**Student:** Six second-order Hermite Coulomb integrals enter a dipole-dipole term. Why should five be enough at long range?

**Lecturer:** Let me fix notation first. Two spherical Gaussians with exponents $p$ and $q$ sit at $\mathbf P$ and $\mathbf Q$. Put $\mathbf R=\mathbf P-\mathbf Q=(X,Y,Z)$, $R=|\mathbf R|$, and

$$\rho=\frac{pq}{p+q},\qquad T=\rho R^2,\qquad F_n(T)=\int_0^1 s^{2n}e^{-Ts^2}\,ds .$$

With $D_{tuv}=\partial_X^t\partial_Y^u\partial_Z^v$ and $L=t+u+v$, the Hermite integrals are $R_{tuv}=D_{tuv}F_0(\rho R^2)$. I claim three things.

1. **Poisson sum rule:** $R_{200}+R_{020}+R_{002}=-2\rho e^{-T}$.
2. **Multipole limit:** as $T\to\infty$, $R_{tuv}$ tends to $\tfrac12\sqrt{\pi/\rho}\;D_{tuv}(1/R)$, in the sense that $\sqrt\rho\,R^{L+1}$ times the difference tends to zero.
3. **Count:** of the $(L+1)(L+2)/2$ integrals of order $L$, the limits of $2L+1$ are independent, and these limits scale as $R^{-(L+1)}$.

**Student:** "Independent" needs a meaning. At one fixed $\mathbf R$ the integrals are just numbers.

**Lecturer:** It means that no linear relation with constant coefficients holds for all $\mathbf R\neq0$. A candidate relation is a homogeneous polynomial $P$ of degree $L$, and it holds when $P(\nabla)$ annihilates the function.

## First derivation: Boys functions

**Student:** Start with the sum rule, and use no electrostatics.

**Lecturer:** Differentiating under the integral gives $F_n'=-F_{n+1}$. Hence

$$R_{200}=-2\rho F_1+4\rho^2X^2F_2,$$

and likewise for $Y$ and $Z$. The sum is

$$R_{200}+R_{020}+R_{002}=-6\rho F_1+4\rho^2R^2F_2=-2\rho\,(3F_1-2TF_2).$$

Now integrate $\frac{d}{ds}\left(s^{2n+1}e^{-Ts^2}\right)$ from 0 to 1:

$$e^{-T}=(2n+1)F_n-2TF_{n+1}.$$

For $n=1$ the right side is the bracket above, so the sum is $-2\rho e^{-T}$.

**Student:** That settles order two. The limit has to hold for every $t,u,v$.

**Lecturer:** Use the chain rule for a function of $w=R^2$:

$$D_{tuv}f(R^2)=\sum_{n=\lceil L/2\rceil}^{L}C_n(\mathbf R)\,f^{(n)}(R^2),\qquad C_L=2^LX^tY^uZ^v,$$

where $C_n$ is a homogeneous polynomial of degree $2n-L$, possibly zero. Induction proves it. One more $\partial_X$ turns $C_nf^{(n)}$ into $(\partial_XC_n)f^{(n)}+2XC_nf^{(n+1)}$, and both terms have the degree required for $L+1$.

For $f(w)=F_0(\rho w)$ we have $f^{(n)}=(-\rho)^nF_n(T)$. The substitution $y=\sqrt T\,s$ gives

$$f^{(n)}=\frac{(-1)^n}{\sqrt\rho\,R^{2n+1}}\int_0^{\sqrt T}y^{2n}e^{-y^2}\,dy .$$

For $g(w)=\tfrac12\sqrt{\pi/\rho}\,w^{-1/2}$, repeated differentiation gives

$$g^{(n)}=\frac{(-1)^n}{\sqrt\rho\,R^{2n+1}}\,\frac{\Gamma(n+\frac12)}2
=\frac{(-1)^n}{\sqrt\rho\,R^{2n+1}}\int_0^\infty y^{2n}e^{-y^2}\,dy .$$

The two differ by the tail $\delta_n(T)=\int_{\sqrt T}^\infty y^{2n}e^{-y^2}dy$. Therefore

$$R_{tuv}-\frac12\sqrt{\frac\pi\rho}\,D_{tuv}\frac1R=-\frac1{\sqrt\rho}\sum_n(-1)^n\frac{C_n(\mathbf R)}{R^{2n+1}}\,\delta_n(T).$$

**Student:** The polynomials $C_n$ grow with $R$. Could they beat the tails?

**Lecturer:** Homogeneity gives $|C_n|\le c_nR^{2n-L}$, so each term is at most $c_n\delta_n(T)/(\sqrt\rho\,R^{L+1})$. Multiply by $\sqrt\rho\,R^{L+1}$: a finite sum of tails remains, and it tends to zero as $T\to\infty$.

**Student:** Then $R_{tuv}$ falls as $R^{-(L+1)}$ in every direction?

**Lecturer:** $D_{tuv}(1/R)$ is $R^{-(L+1)}$ times a function of direction. That function can vanish: $R_{110}$ is zero for all $R$ on the plane $X=0$. The power law describes a fixed direction in which the angular factor is nonzero.

**Student:** Now the count. A trace condition gives some relations, but there might be more.

**Lecturer:** Insert $f(w)=w^{-1/2}$ in the chain rule, sum over the monomials of $P$, and take out $R^{-2L-1}$:

$$P(\nabla)\frac1R=R^{-2L-1}\left[(-1)^L(2L-1)!!\,P(\mathbf R)+R^2\,S(\mathbf R)\right].$$

Here $S$ is a polynomial, because each term with $n<L$ carries a factor $(R^2)^{L-n}$. If the left side vanishes for all $\mathbf R\neq0$, then $P$ is divisible by $R^2$. Conversely, let $P(\mathbf R)=R^2q(\mathbf R)$. Then $P(\nabla)(1/R)=q(\nabla)\nabla^2(1/R)=0$, since $\nabla^2(1/R)=-3/R^3+3R^2/R^5=0$.

The relations thus correspond one to one to polynomials $q$ of degree $L-2$, a space of dimension $L(L-1)/2$. What remains is

$$\frac{(L+1)(L+2)}2-\frac{L(L-1)}2=2L+1 .$$

**Student:** Do these relations also hold at finite $T$?

**Lecturer:** No. A relation that holds for all $\mathbf R$ must survive the limit, so it has the form $P=R^2q$. The sum rule then gives

$$P(\nabla)F_0=-2\rho\,q(\nabla)e^{-\rho R^2}.$$

The right side is $e^{-T}$ times a polynomial with leading part $-2\rho(-2\rho)^{L-2}q(\mathbf R)$. It vanishes for all $\mathbf R$ only if $q=0$. At finite $\rho$ all $(L+1)(L+2)/2$ integrals are independent functions.

## Second derivation: Fourier space

**Student:** The name "Poisson" suggests charges, yet none have appeared.

**Lecturer:** Then begin with charges. Let $g_a(\mathbf r)=(a/\pi)^{3/2}e^{-ar^2}$ be a unit Gaussian, and let

$$\Phi(\mathbf R)=\iint\frac{g_p(\mathbf r_1-\mathbf P)\,g_q(\mathbf r_2-\mathbf Q)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2 .$$

With the convention $\hat g(\mathbf k)=\int g(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}d^3r$, the transform of $g_a$ is $e^{-k^2/4a}$ and that of $1/r$ is $4\pi/k^2$. Since $1/p+1/q=1/\rho$,

$$\Phi(\mathbf R)=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,e^{-k^2/4\rho}\,e^{i\mathbf k\cdot\mathbf R}.$$

**Student:** How is this tied to $R_{tuv}$?

**Lecturer:** Write $e^{-k^2/4\rho}/k^2=\int_{1/4\rho}^\infty e^{-k^2\tau}d\tau$. The double integral converges absolutely, so the $\mathbf k$ integral may be done first:

$$\Phi=4\pi\int_{1/4\rho}^\infty\frac{e^{-R^2/4\tau}}{(4\pi\tau)^{3/2}}\,d\tau .$$

The substitution $\tau=1/(4\rho s^2)$ turns this into $\Phi=2\sqrt{\rho/\pi}\,F_0(T)$. Hence

$$R_{tuv}=\frac12\sqrt{\frac\pi\rho}\,D_{tuv}\Phi .$$

**Student:** And the Laplacian?

**Lecturer:** It multiplies the integrand by $-k^2$, which cancels the Coulomb denominator. The Gaussian left over transforms back to $g_\rho$:

$$\nabla^2\Phi=-4\pi\left(\frac\rho\pi\right)^{3/2}e^{-\rho R^2}.$$

This is Poisson's equation for a unit charge of density $g_\rho$. Multiplication by $\tfrac12\sqrt{\pi/\rho}$ gives $-2\rho e^{-T}$, the sum rule again.

**Student:** For the limit, may you simply replace $e^{-k^2/4\rho}$ by 1?

**Lecturer:** That would leave a $\mathbf k$ integral without absolute convergence. The $\tau$ integral avoids it. Extended down to $\tau=0$, it equals $1/R$, as the substitution $u=R^2/4\tau$ shows:

$$4\pi\int_0^\infty\frac{e^{-R^2/4\tau}}{(4\pi\tau)^{3/2}}\,d\tau=\frac1{\sqrt\pi\,R}\int_0^\infty u^{-1/2}e^{-u}\,du=\frac1R .$$

So for $R>0$

$$\Phi=\frac1R-4\pi\int_0^{1/4\rho}\frac{e^{-R^2/4\tau}}{(4\pi\tau)^{3/2}}\,d\tau .$$

**Student:** A small function can have large derivatives.

**Lecturer:** So bound the derivatives. Applying $D_{tuv}$ to $e^{-R^2/4\tau}$ gives the same exponential times a finite sum of terms, each a monomial of degree $a$ in $X,Y,Z$ times $\tau^{-b}$, with $a-2b=-L$. On the range $\tau\le1/4\rho$ we have $R^2/8\tau\ge T/2$, hence

$$e^{-R^2/4\tau}\le e^{-T/2}\,e^{-R^2/8\tau}.$$

The remaining integral is at most $\int_0^\infty\tau^{-b-3/2}e^{-R^2/8\tau}d\tau$, which is a constant times $R^{-2b-1}$. Together with the monomial this gives $R^{a-2b-1}=R^{-L-1}$, and

$$\left|R_{tuv}-\frac12\sqrt{\frac\pi\rho}\,D_{tuv}\frac1R\right|\le\frac{c_{tuv}}{\sqrt\rho}\,\frac{e^{-T/2}}{R^{L+1}} .$$

That is the multipole limit with a rate. The leading term is a derivative of order $L$ of a function of degree $-1$, so it scales as $R^{-(L+1)}$.

**Student:** Can you count without the chain-rule polynomials?

**Lecturer:** Yes. Suppose $P(\nabla)(1/R)=0$ for all $\mathbf R\neq0$. As a tempered distribution, $P(\nabla)(1/R)$ is then supported at the origin. By the structure theorem for such distributions it is a finite sum of derivatives of $\delta(\mathbf R)$, so its transform is a polynomial. That transform is also $4\pi i^LP(\mathbf k)/k^2$, so $k^2$ divides $P(\mathbf k)$.

Conversely, if $P=k^2q$, the transform is a polynomial and $P(\nabla)(1/R)$ vanishes away from the origin. The forbidden combinations again fill a space of dimension $L(L-1)/2$, and $2L+1$ independent limits remain.

At finite $\rho$ the transform of $P(\nabla)\Phi$ is $4\pi i^LP(\mathbf k)e^{-k^2/4\rho}/k^2$. It vanishes only for $P=0$, so no relation exists there.

## The dipole-dipole term

**Student:** Put it to work on two water molecules in a process gas.

**Lecturer:** Take a model dimer. Each molecule is one Gaussian dipole with an assumed moment of 1.8 debye and an assumed exponent of 2 Å$^{-2}$. The centres are 2.9 Å apart along $Z$. The density of such a dipole is $\boldsymbol\mu\cdot\nabla_{\mathbf P}\,g_p(\mathbf r-\mathbf P)$. Because $\nabla_{\mathbf Q}$ acts on $\Phi(\mathbf R)$ as $-\nabla_{\mathbf R}$, the energy in SI units is

$$E=-\frac1{4\pi\varepsilon_0}\,(\boldsymbol\mu_A\cdot\nabla)(\boldsymbol\mu_B\cdot\nabla)\,\Phi .$$

For both dipoles along $+Z$ this becomes

$$E_Z=-\frac{\mu^2}{4\pi\varepsilon_0}\,2\sqrt{\frac\rho\pi}\,R_{002}\;\longrightarrow\;-\frac{2\mu^2}{4\pi\varepsilon_0R^3}.$$

Here $T=$ 8.41, and the integrals in Å$^{-2}$ are:

| Integral | Gaussian | Multipole limit |
|---|---|---|
| $R_{200}=R_{020}$ | -0.036309 | -0.036337 |
| $R_{002}$ | 0.072173 | 0.072674 |
| Sum of the three | -0.000445 | 0 |

The mixed integrals $R_{110}$, $R_{101}$ and $R_{011}$ vanish on this axis.

The separation $R$ along $Z$ is varied in the figure, with both exponents fixed at 2 Å$^{-2}$; $R_{200}$ and $R_{002}$ are each divided by their own multipole limit, and the sum of the three integrals by the limit of $R_{002}$. Both ratios approach 1 as the dipoles move apart, $R_{200}$ sooner than $R_{002}$. The scaled sum dies out over the same range, which leaves one relation among the six integrals.

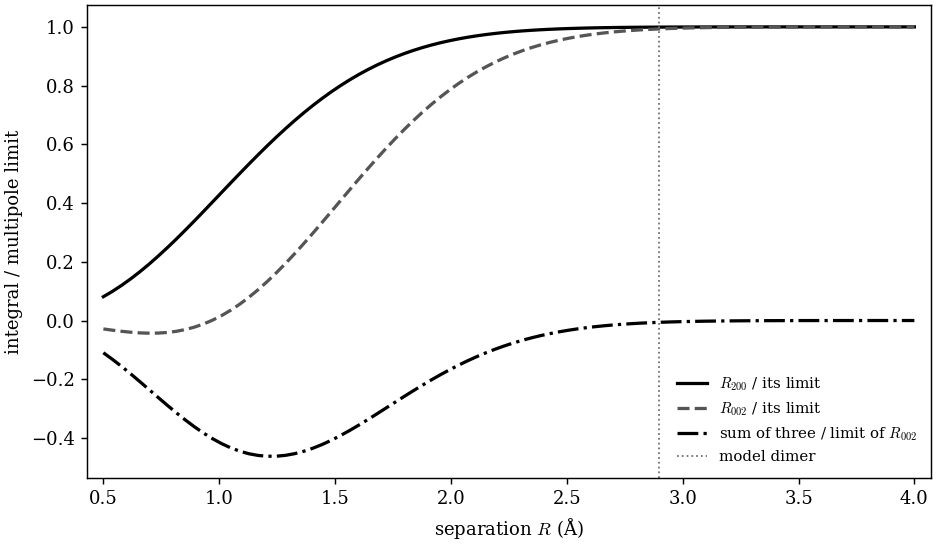

**Student:** What does the nonzero sum do to the energy?

**Lecturer:** The model gives $E_Z=$ −164.7 meV, against −165.8 meV for point dipoles. The Gaussian spread weakens the attraction by 0.69 %. Now add the energies for both dipoles along $X$, both along $Y$ and both along $Z$. Point dipoles give zero, while the Gaussian model gives

$$E_X+E_Y+E_Z=\frac{\mu^2}{4\pi\varepsilon_0}\,4\rho\sqrt{\frac\rho\pi}\;e^{-T},$$

which is 1.02 meV. This is the Poisson sum rule expressed as an energy.

## What each route assumes

**Student:** Which premises did each derivation use?

**Lecturer:** Both take real $\mathbf R$, positive exponents and spherical Gaussians with their derivatives. The sum rule holds for every $\mathbf R$, including $\mathbf R=0$. The multipole limit requires $R>0$ and $T\to\infty$.

- **The Boys-function route** assumes the definition $R_{tuv}=D_{tuv}F_0(\rho R^2)$. It uses differentiation under a finite integral, integration by parts, the chain rule and the Gamma integral. Coulomb's law is not a premise.
- **The Fourier route** assumes the unscreened kernel $1/r$ with transform $4\pi/k^2$. It uses the convolution theorem, an exchange of absolutely convergent integrals and, for the count, the structure theorem for distributions supported at a point. It derives the link to $F_0$ and needs no recursion between Boys functions.

**Student:** So my six integrals obey one relation in the limit, and its error at finite distance is exactly $-2\rho e^{-T}$.

**Lecturer:** Yes, and at order $L$ there are $L(L-1)/2$ such relations, each with an error obtained by differentiating that same Gaussian.